The Bargmann potential with an exact effective-range formula: comments on the derivation

1. The premises.

A particle of reduced mass m moves in a single s-wave channel with a real, local potential V(r). With V = ħ²U/(2m) and E = ħ²k²/(2m), the reduced radial function obeys

−u″ + U(r)u = k²u,  u(0) = 0.  (1)

We require the integral of (1 + r)|U| over r ≥ 0 to be finite. The Jost solution f(k,r) solves the differential equation in (1) and behaves as exp(ikr) for r → ∞. The Jost function is F(k) = f(k,0), and under the condition on U it is analytic for Im k > 0. We seek a potential with

F(k) = (k + iα)/(k + iβ),  (2)

where α and β are real. We take β > 0, which puts the pole in the lower half plane, α ≠ β, so that there is scattering, and α ≠ 0, so that F(0) ≠ 0. The last premise, α > −β, is explained in comment 6.

2. Where the sign of the phase shift comes from.

For real k and real U, f(−k,r) is the complex conjugate of f(k,r). The combination

[F(−k)f(k,r) − F(k)f(−k,r)]/(2ik)

vanishes at r = 0 and therefore solves (1). If we write F = |F| exp(−iδ), it behaves at large r as |F| sin(kr + δ)/k. The phase shift δ is thus minus the argument of F, and

S(k) = exp(2iδ) = F(−k)/F(k) = (k − iα)(k + iβ)/[(k − iβ)(k + iα)].  (3)

On the branch with δ → 0 for k → ∞,

δ = arctan(β/k) − arctan(α/k),  k > 0.  (4)

3. Why the expansion stops at k².

Multiplying the numerator and denominator of (2) by k − iβ gives

F = [k² + αβ − ik(β − α)]/(k² + β²).

Since cot δ = −Re F/Im F, the real denominator cancels:

k cot δ = (αβ + k²)/(β − α).

The scattering length a and the effective range r₀ are defined by the first two terms of k cot δ in powers of k². Here there are no others, so for every k > 0

k cot δ = −1/a + r₀k²/2,  a = 1/β − 1/α,  r₀ = 2/(β − α).  (5)

The cross section of the channel, σ = 4π sin²δ/k² = 4π/(k² + k²cot²δ), becomes

σ = 4π(β − α)²/[(k² + α²)(k² + β²)],  (6)

which tends to 4πa² as k → 0.

4. Which pole of S is a bound state.

A bound state of energy −ħ²κ²/(2m), with κ > 0, requires the decaying solution f(iκ,r) to vanish at the origin, that is F(iκ) = 0. The single zero of (2) lies at k = −iα. Hence there is no bound state for α > 0 and one for α = −κ. Equation (4) gives δ → 0 and δ → π at threshold in these two cases, in agreement with Levinson's theorem.

S also has a pole at k = iβ. There F(iβ) = (β + α)/(2β) is not zero, so this pole is no bound state. It comes from the numerator F(−k).

5. What the inversion needs besides S.

If there is a bound state, write its normalized function as C f(iκ,r), with C > 0. Marchenko's theorem states that, in the class of potentials of comment 1, S(k), κ and C determine U uniquely. One forms, for x > 0,

Ω(x) = (1/2π) ∫ [1 − S(k)] exp(ikx) dk + C² exp(−κx),

where the integral runs over the real axis and the last term is absent without a bound state. One then solves, for s ≥ r,

K(r,s) + Ω(r + s) + ∫ᵣ^∞ K(r,t) Ω(t + s) dt = 0,  (7)

and obtains

U(r) = −2 dK(r,r)/dr,  f(k,r) = exp(ikr) + ∫ᵣ^∞ K(r,s) exp(iks) ds.  (8)

By (3), 1 − S falls off as 1/k, so Jordan's lemma lets us close the contour in the upper half plane. Each pole there contributes −i exp(ikx) times the residue of S. At k = iβ the residue is 2iβg, with

g = (β − α)/(β + α).

For α > 0 no other pole is enclosed, and

Ω(x) = 2βg exp(−βx).  (9)

For α = −κ the pole at iκ is enclosed too. Its residue is −2iκg, with g = (β + κ)/(β − κ), so that

Ω(x) = 2βg exp(−βx) + 2κd exp(−κx),  d = C²/(2κ) − g.  (10)

We now choose C² = 2κg, which is positive because β > κ. Then d = 0, and (9) holds in both cases. This choice is an additional premise, and comment 9 shows what it selects.

6. Solving the integral equation.

With (9), both Ω terms in (7) depend on s through exp(−βs). Therefore K(r,s) = h(r) exp(−βs). The integral of exp(−2βt) from r to ∞ is exp(−2βr)/(2β), and (7) reduces to

h + 2βg exp(−βr) + g exp(−2βr) h = 0.

With w(r) = 1 + g exp(−2βr), this gives h = −2βg exp(−βr)/w and

K(r,r) = −2βg exp(−2βr)/w = w′/w.

Since w″w − w′² = 4β²g exp(−2βr), the first formula in (8) yields the Bargmann potential

U(r) = −8β²g exp(−2βr)/[1 + g exp(−2βr)]².  (11)

The function w runs monotonically from 1 + g = 2β/(β + α) to 1, so it has no zero when α > −β. For α < −β one has g < −1, and (11) would have a double pole at r = ln|g|/(2β), which violates the condition on U. The potential is repulsive for α > β and attractive for −β < α < β.

7. Checking the result without the theorem.

Define

W(r) = β + w′/w = β[1 − g exp(−2βr)]/[1 + g exp(−2βr)].

The integral in (8) equals K(r,r) exp(ikr)/(β − ik), and 1/(β − ik) = i/(k + iβ). Hence

f(k,r) = exp(ikr) [k + iW(r)]/(k + iβ).  (12)

Differentiation gives W′ = β² − W² and U = −2 dW/dr, so W″ = UW. It follows that

(k + iβ)f″ = exp(ikr)[−k²(k + iW) + kU + iW″] = exp(ikr)(U − k²)(k + iW).

This is f″ = (U − k²)f, the equation in (1). Since W → β at large r, (12) has the required asymptotic form. At the origin W = β(1 − g)/(1 + g) = α, which returns (2).

8. Checking the normalization.

For α = −κ, (12) gives the bound state

u(r) = C exp(−κr) [κ + W(r)]/(κ + β).  (13)

From W′ = β² − W² one finds that exp(−2κr)(κ + W)² is the derivative of

−exp(−2κr)[(β² + κ²)/(2κ) + W].

With W(0) = −κ, its integral from 0 to ∞ is (β² − κ²)/(2κ). The integral of u² is therefore C²(β − κ)/[2κ(β + κ)] = C²/(2κg). It equals 1 for the value of C chosen in comment 5.

9. What another choice of C would give.

For d ≠ 0, the kernel (10) has two terms, with exponents (γ₁, γ₂) = (β, κ) and coefficients (c₁, c₂) = (2βg, 2κd). Put K(r,s) = h₁(r) exp(−γ₁s) + h₂(r) exp(−γ₂s). Equation (7) becomes

Σₙ Mⱼₙhₙ = −cⱼ exp(−γⱼr),

where M is the unit matrix plus the matrix with entries cⱼ exp[−(γⱼ + γₙ)r]/(γⱼ + γₙ). Because M′ⱼₙ = −cⱼ exp[−(γⱼ + γₙ)r], we have K(r,r) = tr(M⁻¹M′). By Jacobi's formula this is Δ′/Δ, with

Δ = det M = 1 + g exp(−2βr) + d exp(−2κr) + (d/g) exp[−2(β + κ)r].

Thus U = −2(ln Δ)″. The determinant increases with d, and at d = −g it equals

2 exp[−(β + κ)r] [sinh((β + κ)r) − g sinh((β − κ)r)].

This is not negative, since (sinh x)/x increases for x > 0. Every C² > 0 has d > −g and so gives a potential without singularities. At r = 0 the linear system is solved by h₁ = −(β + κ) and h₂ = 0. Then (8) gives F = 1 − (β + κ)/(β − ik), which is (2) again.

All these potentials therefore share the phase shift and the binding energy. For d ≠ 0 they behave at large r as −8κ²d exp(−2κr). As β > κ, the potential (11) is the member of the family that decays fastest.

10. Fitting to κ and r₀.

Setting α = −κ in (5) and in the definition of g gives

β = 2/r₀ − κ,  g = 1/(1 − κr₀),  1/a = κ − r₀κ²/2,  C² = 2κ/(1 − κr₀).  (14)

The premise β > κ becomes 0 < κr₀ < 1. In this range g > 1, so rₘ = ln g/(2β) is positive, and (11) can be written

U(r) = −2β²/cosh²[β(r − rₘ)].

The well has its minimum at rₘ, where V = −ħ²β²/m. At the origin V = −ħ²(β² − κ²)/m. By (5), the phase shift passes through π/2 at k² = κβ.

11. Numbers for a model of the H⁻ singlet channel.

Treat a slow electron and a hydrogen atom in the singlet s wave as one elastic channel with the potential (11). The atom is taken as infinitely heavy, so m is the electron mass, and a₀ denotes the Bohr radius. Assume a binding energy of 0.75 eV and an effective range r₀ = 2.6 a₀. Both are round model parameters, and the results belong to the model.

The binding energy gives κ = 0.235 a₀⁻¹. Then κr₀ = 0.610, which lies in the allowed range, and (14) gives

β = 0.534 a₀⁻¹,  g = 2.57,  a = 6.13 a₀,  C² = 1.21 a₀⁻¹.

The potential starts from V(0) = −6.27 eV and reaches its minimum of −7.77 eV at rₘ = 0.882 a₀. Equations (4) and (6) give the following phase shifts and singlet cross sections, with no spin weight applied:

E = 0.1 eV:  δ = 2.63 rad,  σ = 406 a₀²
E = 1 eV:  δ = 1.82 rad,  σ = 161 a₀²
E = 3 eV:  δ = 1.31 rad,  σ = 53.3 a₀²

At threshold δ = π and σ = 4πa² = 472 a₀². The phase shift falls monotonically from there and passes through π/2 at E = 1.71 eV.

The distance r is varied in the plot of V for three potentials of comment 9 that share this phase shift and the binding energy, with κ = 0.235 a₀⁻¹ and β = 0.534 a₀⁻¹ held fixed. The potential (11), with C² = 1.21 a₀⁻¹, has its minimum at rₘ and decays fastest. Halving C² (d = −g/2) deepens the well and adds a weak repulsive tail, while doubling it (d = g) gives a shallower well with a longer attractive tail.

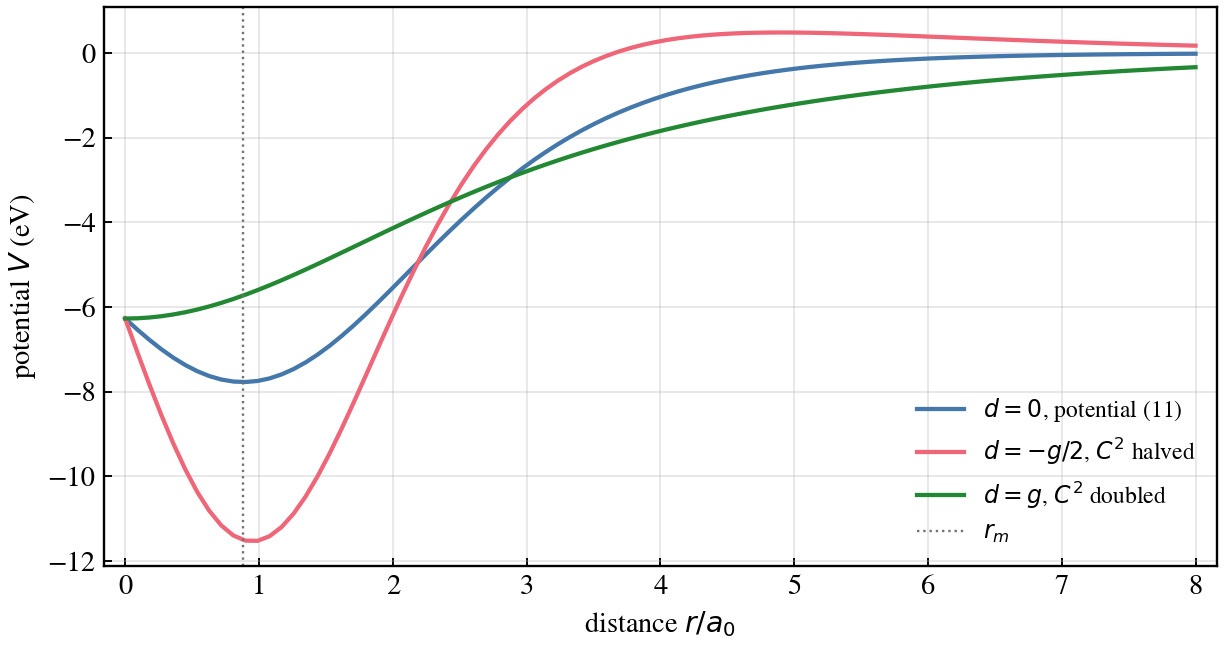

